# Whole-number transport without an oxidation state

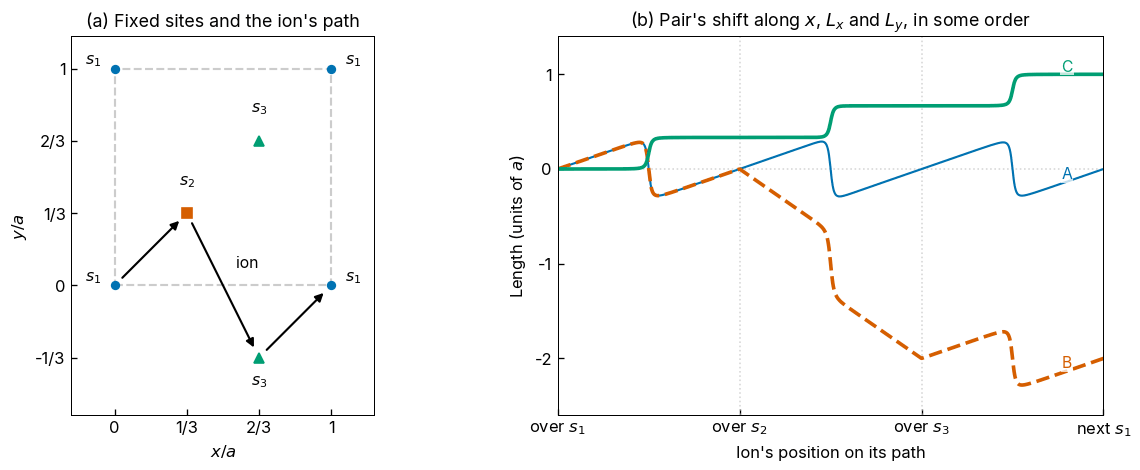

The crystal is an invented tight-binding model, not a real material. An ion of core charge $+2e$ (with all its periodic copies) moves slowly past fixed sites, lowering the energy of those nearby. One electron pair per cell fills the lowest band. The vector $\mathbf L$ is the transported dipole per cell divided by $e$, so each component is twice the ion's shift minus twice the pair's.

## Which curve is which

1. **C moves only in steps.** The ion advances steadily in $x$, so a curve with flat stretches must be the pair's own shift. Each rise comes midway between two sites, where the ion lowers both equally and the pair changes over.

2. **A returns to zero over every site.** This is $L_x$: it climbs while the ion moves and the pair waits, then drops as the pair catches up. Halfway to $s_2$ the ion has gained $a/6$, so a sudden jump would give a peak of $2\times a/6=a/3$. A turns a little below that, because the transfer is spread over a short stretch of path.

3. **B lies on A as far as $s_2$, then leaves it.** B is therefore $L_y$. Up to $s_2$, ion and pair both travel along the diagonal, which makes the two components equal.

## Where the pair goes

4. **B's second jump points down.** Had the pair followed the ion to the lower triangle, B would have jumped up and returned to zero over $s_3$. Read B over $s_2$ and over $s_3$, and take the difference. The ion's descent of $2a/3$ accounts for $-4a/3$ of it; the remainder is $-2$ times the pair's move in $y$. That move is $+a/3$, which leads to the upper triangle.

5. **Panel (a) shows why.** The two triangles are periodic copies, lowered equally by the ions. From $s_2$ the upper one is $\sqrt2a/3\approx0.47a$ away, the lower one $\sqrt5a/3\approx0.75a$. Hopping decays over $0.07a$, so the direct hop to the nearer copy is about 50 times stronger. The curves keep only these shortest hops; including the longer ones leaves the pair's final displacement unchanged.

6. **The last segment adds nothing net to A or B.** Ion and pair again make equal moves, but they finish at different corners of the dashed square. Use the end of C to find the pair's corner, remembering that its shifts in $x$ and $y$ are equal.

7. **The right-hand ends of A and B give the total $\mathbf L$.** It is a lattice vector, as it must be when the gap stays open and the electronic state returns to itself. An oxidation state $N$ would also need $\mathbf L=N\mathbf R$, where $\mathbf R$ is the ion's displacement, one $a$ along $x$. A alone would suggest $N=0$. With B included, $\mathbf L$ is perpendicular to $\mathbf R$, and no $N$ fits.